Resistance-error plateau from cyclic back-hopping

1. The junction and the question

A magnetic tunnel junction has a free layer and a reference layer. The reference layer belongs to a synthetic antiferromagnet, whose two layers stay antiparallel to each other and reverse together. The junction is in state P when free and reference layers are parallel and in state AP when they are antiparallel.

A constant write current is switched on at t = 0, with the junction in P. The intended final state is AP. The model has these premises:

• In P, the current drives the free layer to reverse, at rate kF.
• In AP, the same current drives the reference layer to reverse, at rate kR.
• The other two reversals, free layer out of AP and reference layer out of P, have rate zero.
• Both rates are positive, constant in time and independent of the past. They depend on the relative orientation of the layers, so a parallel pair pointing up and a parallel pair pointing down have the same kF, and both AP states have the same kR.
• The state at the end of the pulse is kept until it is read.

The resistance error is the probability P(t) that a pulse of length t ends in P. Write K = kF + kR. The result to be derived is

P(t) = [kR + kF exp(−K t)] / K,

which tends to the plateau kR/K for long pulses.

Stop and predict: the junction starts with both layers up. Which states does it visit, and in what order?

Let the first arrow be the free layer and the second the reference layer. The free layer reverses in P and the reference layer in AP, so the order is

↑↑ → ↓↑ → ↓↓ → ↑↓ → ↑↑.

This is a closed ring. Its resistance states read P, AP, P, AP, and then P again. One turn of the ring reverses each layer twice.

2. First derivation: balance of probability

Number the four states in the order of the ring, with probabilities p1 to p4. Each state loses probability at its own exit rate and gains what its predecessor loses:

dp1/dt = kR p4 − kF p1
dp2/dt = kF p1 − kR p2
dp3/dt = kR p2 − kF p3
dp4/dt = kF p3 − kR p4

The resistance does not distinguish state 1 from state 3, so the quantity needed is P = p1 + p3.

Stop and predict: add the first and third equations. Do the separate probabilities p2 and p4 survive?

They survive as a sum:

dP/dt = kR (p2 + p4) − kF (p1 + p3).

The four probabilities add to 1, so p2 + p4 = 1 − P. Hence

dP/dt = kR (1 − P) − kF P = kR − K P.

One closed equation replaces four. Its right-hand side is negative when P exceeds kR/K and zero when P equals kR/K.

Stop and predict: P starts at 1. Does it approach kR/K from above or from below?

From above, because 1 is larger than kR/K. To find the full path, multiply the equation by exp(K t) and collect the terms in P:

d/dt [exp(K t) P] = kR exp(K t).

Integrate from 0 to t with P(0) = 1:

exp(K t) P(t) − 1 = (kR/K) [exp(K t) − 1].

Multiply by exp(−K t) and rearrange:

P(t) = kR/K + (1 − kR/K) exp(−K t).

Since 1 − kR/K = kF/K, this is

P(t) = [kR + kF exp(−K t)] / K.

At t = 0 it gives 1, and its initial slope is −kF, the exit rate from P. As t grows the exponential vanishes and the plateau kR/K remains.

3. Second derivation: look back to the last mark

This route follows a single junction and uses no differential equation. Imagine two independent streams of random marks on the time axis, both Poisson processes. Marks of type F come at rate kF and marks of type R at rate kR. Apply this rule:

• An F mark sets the junction to AP.
• An R mark sets the junction to P.
• A mark that asks for the state already present changes nothing.

Stop and predict: how long does a junction governed by this rule stay in P?

It stays until the next F mark, since R marks change nothing there. The waiting time to the next F mark is exponentially distributed with rate kF, whatever happened before. In the same way, the stay in AP ends at the next R mark and has rate kR. These are the dwell times of the junction, and the start is the same, so the rule reproduces the statistics of its resistance state.

Now stand at time t and look back. The latest mark before t fixes the state, because each mark sets the state regardless of what preceded it. There are two ways to be in P.

Way one: no mark of either type has occurred since t = 0. The junction is still in its initial P state. For two independent Poisson streams the probability of this is

exp(−kF t) exp(−kR t) = exp(−K t).

Way two: the latest mark is of type R. Let it lie at a time s before t, within an interval ds. An R mark falls in that interval with probability kR ds, and no mark of either type follows it with probability exp(−K s).

Stop and predict: over which values of s must these contributions be added?

Over 0 to t, since the pulse began at a time t ago. The sum is

∫₀ᵗ kR exp(−K s) ds = (kR/K) [1 − exp(−K t)].

The two ways exclude each other, so their probabilities add:

P(t) = exp(−K t) + (kR/K) [1 − exp(−K t)] = [kR + kF exp(−K t)] / K.

This is the result of the first derivation. The plateau now has a direct reading: after a long pulse, kR/K is the probability that the latest mark was of type R.

4. Numbers for a strongly pinned reference

Take kR = 1 per second for the pinned synthetic antiferromagnet, and an assumed free-layer rate kF = 10⁸ per second. The plateau of this model is

kR/K = 1.00 × 10⁻⁸.

The resistance error after four pulse lengths is:

50 ns: 0.00674
100 ns: 4.54 × 10⁻⁵
200 ns: 1.21 × 10⁻⁸
400 ns: 1.00 × 10⁻⁸

The decaying term equals the plateau when kF exp(−K t) = kR, that is, at

t₂ = ln(kF/kR) / K = 184 ns.

At this pulse length the error is twice the plateau. Beyond it, the plateau is the larger of the two terms. The relative excess over the plateau is (kF/kR) exp(−K t), which is 4.25 × 10⁻¹⁰ at 400 ns.

The resistance error P(t) is plotted on a logarithmic scale against the pulse length, with kR = 1 per second and kF = 10⁸ per second held fixed. It first falls along a straight line, bends around t₂ = 184 ns and then stays flat at the plateau kR/K.

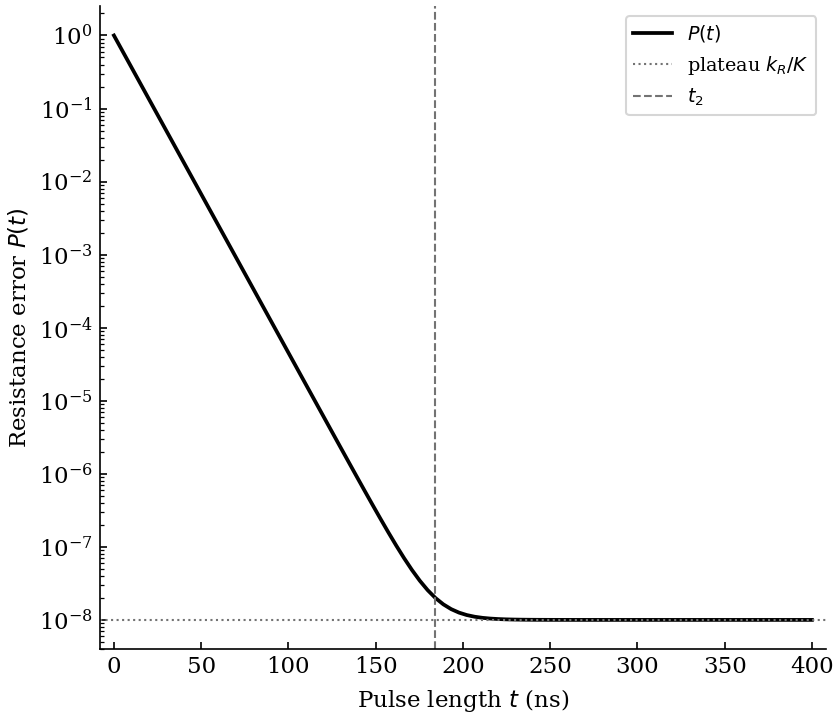

Stop and predict: the reference layer can reverse throughout a long pulse. Does the expected number of its reversals also saturate?

It does not. Reference reversals occur at rate kR while the junction is in AP, which has probability 1 − P = (kF/K) [1 − exp(−K t)]. The expected number up to time t is therefore

N(t) = kR ∫₀ᵗ [1 − P(u)] du = (kR kF/K) {t − [1 − exp(−K t)]/K}.

For long pulses N grows in proportion to t. At 400 ns it is 3.90 × 10⁻⁷, which exceeds the resistance error at the same pulse length. The reason lies in the ring: after a reference reversal the junction is in P, and the free layer then restores AP after a mean time 1/kF = 10 ns. The resistance is correct again, although both layers now point opposite to their directions before these two reversals.

Stop and predict: both rates are doubled. What happens to the plateau, and to the time taken to approach it?

The ratio kR/(kF + kR) is unchanged, so the plateau stays where it was. The sum K doubles, so the same approach takes half the time.

5. What each route assumes

Both routes use the premises of section 1: a start in P, one driven reversal in each resistance state, and constant rates without memory.

The balance route assumes that probability leaves each state at a rate set by the present state. It starts from all four orientations and shows why two resistance states suffice: the two P states share kF, and the two AP states share kR. If those rates differed between the two orientations, the sum p1 + p3 would not in general obey a closed equation. Constancy in time enters at the integration. The equation dP/dt = kR (1 − P) − kF P itself also holds for rates that are prescribed functions of time.

The last-mark route works with the two resistance states from the outset, so it takes the equality of rates within each pair as given. It assumes exponentially distributed, mutually independent dwell times, which allow the junction to be represented by two independent Poisson streams. Constancy in time enters through the factors exp(−K t) and exp(−K s). In return, it gives the error as a sum of two exclusive histories: no mark at all, or a latest mark of type R.